# Solution key: how an oxide filters the work-function patches of a metal gate

**Problem.** A polycrystalline tungsten gate lies on $t=$ 10 nm of SiO$_2$ over a depleted p-type substrate. The grains have work functions $\phi_i$ and area fractions $f_i$. Find how much of the pattern reaches the semiconductor surface, its limits and crossovers, and the resulting flat-band voltages.

**Premises.** The oxide is free of charge, and there is no interface or inversion charge. The substrate has uniform acceptor density $N$, depletion width $w$ and mean band bending $\psi_s$. Ripples are treated to first order. The elementary charge is $q$, and $r=\varepsilon_s/\varepsilon_{ox}$. A work-function excess $\delta\phi$ changes the potential at the gate face of the oxide by $-\delta\phi/q$.

## (a) Dimensional analysis and transfer function

Let $T$ be the ratio of the ripple at the semiconductor surface to that at the gate face, for lateral wavevector $k$. It depends on $k,t,w,\varepsilon_s,\varepsilon_{ox}$. These five quantities contain two independent dimensions, so three groups remain: $T=T(kt,kw,r)$. Doping enters through $w$.

The fixed acceptor charge is unchanged inside the depletion layer, so the ripple obeys Laplace's equation there and in the oxide. At the unperturbed depletion edge the potential and its slope vanish. A shift $\delta w$ of the edge changes the potential there in second order, so the first-order ripple is zero at the edge.

With depth $z$ measured from the gate and surface ripple $U$,

$$u_s=U\,\frac{\sinh k(t+w-z)}{\sinh kw},\qquad u_{ox}=U\left[\cosh k(t-z)+R\sinh k(t-z)\right].$$

Continuity of $\varepsilon\,\partial u/\partial z$ at $z=t$ gives $R=r\coth kw$. Setting $z=0$,

$$\boxed{T=\frac{1}{\cosh kt+r\coth(kw)\sinh kt}}$$

For $kw\gg1$, $\coth kw\to1$ and $T\to1/(\cosh kt+r\sinh kt)$.

The slope condition at the edge gives $|\delta w|/w=(kw/\sinh kw)\,|U|/(2\psi_s)\le |U|/(2\psi_s)$. If $|U|\ll2\psi_s$, the edge shift is therefore small compared with $w$, as the first-order treatment assumes.

## (b) Limits with their leading corrections

Write $T_0=1/(1+rt/w)$, the capacitive divider. Expanding the denominator to order $k^2$ gives

$$T\simeq T_0(1-k^2\ell^2),\qquad \ell^2=T_0\left(\frac{t^2}{2}+\frac{rt^3}{6w}+\frac{rtw}{3}\right).$$

The other limits follow by expanding in the small quantity of each row, with the remaining groups fixed.

| Limit | $T$ with leading correction |
|---|---|
| large $k$, $w>t$ | $\dfrac{2e^{-kt}}{1+r}\left[1+\dfrac{r-1}{r+1}e^{-2kt}\right]$ |
| small $t$ | $1-r\,kt\coth kw$ |
| large $t$ | $\dfrac{2e^{-kt}}{1+R}\left[1+\dfrac{R-1}{R+1}e^{-2kt}\right]$ |
| small $w$ | $\dfrac{kw}{r\sinh kt}\left[1-\dfrac{kw\coth kt}{r}\right]$ |
| large $w$ | $\dfrac{1}{\cosh kt+r\sinh kt}\left[1-\dfrac{2r\sinh kt}{\cosh kt+r\sinh kt}e^{-2kw}\right]$ |
| small $r$ | $\dfrac{1}{\cosh kt}\left[1-r\coth kw\tanh kt\right]$ |
| large $r$ | $\dfrac{\tanh kw}{r\sinh kt}\left[1-\dfrac{\tanh kw\coth kt}{r}\right]$ |

If $1/w\ll k\ll1/t$, the result is $T\simeq1/(1+rkt)$. The ripple can thus be reduced substantially at $kt\ll1$ when $r$ is large.

## (c) Crossovers

**Thickness and wavevector.** Put $y=e^{kt}$ in $T=1/2$. Then $(1+R)y^2-4y+(1-R)=0$, whose positive root above 1 gives

$$kt=\ln\frac{2+\sqrt{R^2+3}}{1+R}.$$

At fixed $k$ and $w$ this is the crossover thickness. For $kw\gg1$, $R=r$ and it gives the crossover wavevector explicitly. At finite $w$ it is an implicit equation for $k$, with a solution if $T_0>1/2$, that is, $w>rt$.

**Depletion width.** The leading small-$w$ and large-$w$ forms meet at
$$kw=\frac{r\tanh kt}{1+r\tanh kt}.$$

**Permittivity ratio.** The leading small-$r$ and large-$r$ forms meet at $r=\tanh kw/\tanh kt$.

## (d) From wavevectors to grains

Take alternating stripes of equal width $a$ and work-function difference $\Delta\phi$. Their wavevectors are $k_n=n\pi/a$ with $n$ odd. At the centre of a low-work-function stripe,

$$U=\frac{\Delta\phi}{2q}\,\frac4\pi\sum_{j=0}^{\infty}\frac{(-1)^j}{2j+1}\,T\!\left(\frac{(2j+1)\pi}{a}\right).$$

**Small grains.** For $a\ll\pi t$ and $w>t$, the first term leads:

$$U\simeq\frac{\Delta\phi}{2q}\,\frac{8}{\pi(1+r)}e^{-\pi t/a}.$$

The lateral average is not filtered in this way. Averaging Laplace's equation over the area leaves a uniform oxide field set by the average gate potential. Once the ripple has vanished, the substrate therefore sees one gate with

$$\phi_{\rm eff}=\sum_i f_i\phi_i,\qquad V_{FB}=\frac{\phi_{\rm eff}-\phi_s}{q},$$

where $\phi_s$ is the substrate work function.

**Large grains.** Away from a straight grain boundary, the departure from the uniform solution has zero gate value and decays as $e^{-\kappa x}$. Replacing $k$ by $i\kappa$ in the denominator gives

$$G(\kappa)=\cos\kappa t+r\cot(\kappa w)\sin\kappa t=0.$$

For $t<w$ the smallest root $\kappa_1$ lies between $\pi/(2w)$ and $\pi/w$, since $G$ is positive up to the first value and tends to $-\infty$ at the second. The Fourier integral of a step has a pole at $k=i\kappa_1$. Its residue, counted for both boundaries of a stripe, yields

$$U\simeq\frac{\Delta\phi}{2q}\left[T_0+\frac{4e^{-\kappa_1a/2}}{\kappa_1G'(\kappa_1)}\right],\qquad G'(\kappa_1)<0.$$

Strips of width $1/\kappa_1$ on both sides of each boundary cover a fraction $2/(\kappa_1a)$ of the area. For $a\gg2/\kappa_1$ this fraction vanishes, and the grains act as parallel capacitors:

$$\frac{C}{A}=\sum_i f_i\left(\frac{t}{\varepsilon_{ox}}+\frac{w_i}{\varepsilon_s}\right)^{-1},\qquad V_{FB,i}=\frac{\phi_i-\phi_s}{q}.$$

Here $A$ is the gate area, and $w_i=\sqrt{2\varepsilon_s\psi_i/(qN)}$ follows from
$$V_G-V_{FB,i}=\psi_i+\frac{t}{\varepsilon_{ox}}\sqrt{2\varepsilon_sqN\psi_i}.$$

## (e) Numbers for the stack

The following parameters are assumed, so the results are the model's: relative permittivities 4 (oxide) and 12 (substrate), $N=$ 10¹⁷ cm$^{-3}$, $\psi_s=$ 0.6 V, and equal areas with $\phi_1=$ 4.5 eV and $\phi_2=$ 4.6 eV.

Then $w=\sqrt{2\varepsilon_s\psi_s/(qN)}=$ 89.2 nm, $T_0=$ 0.748 and $\ell=$ 26.6 nm.

The ripple $U$ at the centre of a low-work-function stripe rises from nearly zero for stripes narrower than the oxide thickness to the plateau $T_0\Delta\phi/(2q)$ for wide ones. The full sum is plotted against the stripe width $a$ with the small-grain and large-grain forms of part (d), at fixed $t=$ 10 nm, $w=$ 89.2 nm, $r=$ 3 and $\Delta\phi=$ 100 meV. The small-grain form follows the sum at small $a$ but stays below the plateau, while the large-grain form joins the sum at large $a$ and overestimates $U$ for narrow stripes.

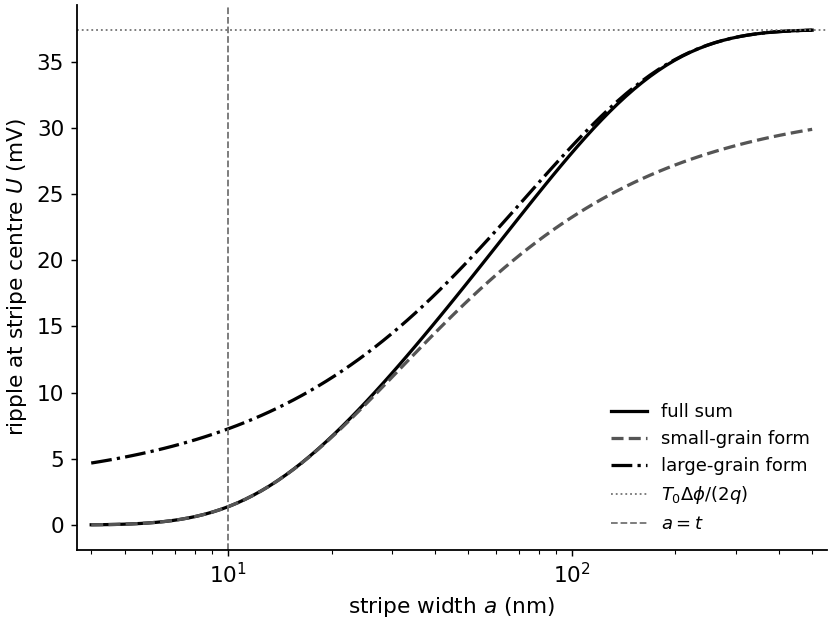

| $a$ (nm) | $kt=\pi t/a$ | $T(\pi/a)$ | $U$ (mV) |
|---|---|---|---|
| 5 | 6.28 | 9.34 × 10⁻⁴ | 0.0594 |
| 10 | 3.14 | 0.0216 | 1.38 |
| 50 | 0.628 | 0.311 | 18.4 |
| 500 | 0.0628 | 0.728 | 37.4 |

- **Half transmission:** $T=1/2$ at $kt=$ 0.310, a period of 203 nm. The formula for $kw\gg1$ gives $kt=$ 0.312.
- **Other crossovers at this $k$:** $w=$ 15.3 nm with $r$ fixed, and $r=$ 3.30 with $w$ fixed.
- **Small-grain criterion:** $U$ falls to a fraction 0.01 of $\Delta\phi/(2q)$ at $a=\pi t/\ln[8/(\pi(1+r)\eta)]=$ 7.56 nm, where $\eta$ is that fraction. This width is below $t$.
- **Large-grain criterion:** $1/\kappa_1=$ 36.5 nm, so parallel capacitors require $a\gg$ 73.1 nm. The condition $a\gg t$ alone does not suffice.
- **Flat-band voltages:** small grains share $\phi_{\rm eff}=$ 4.55 eV. Large grains have flat-band voltages 100 mV apart.
- **First-order check:** for the widest stripes, $U/(2\psi_s)=$ 0.0311.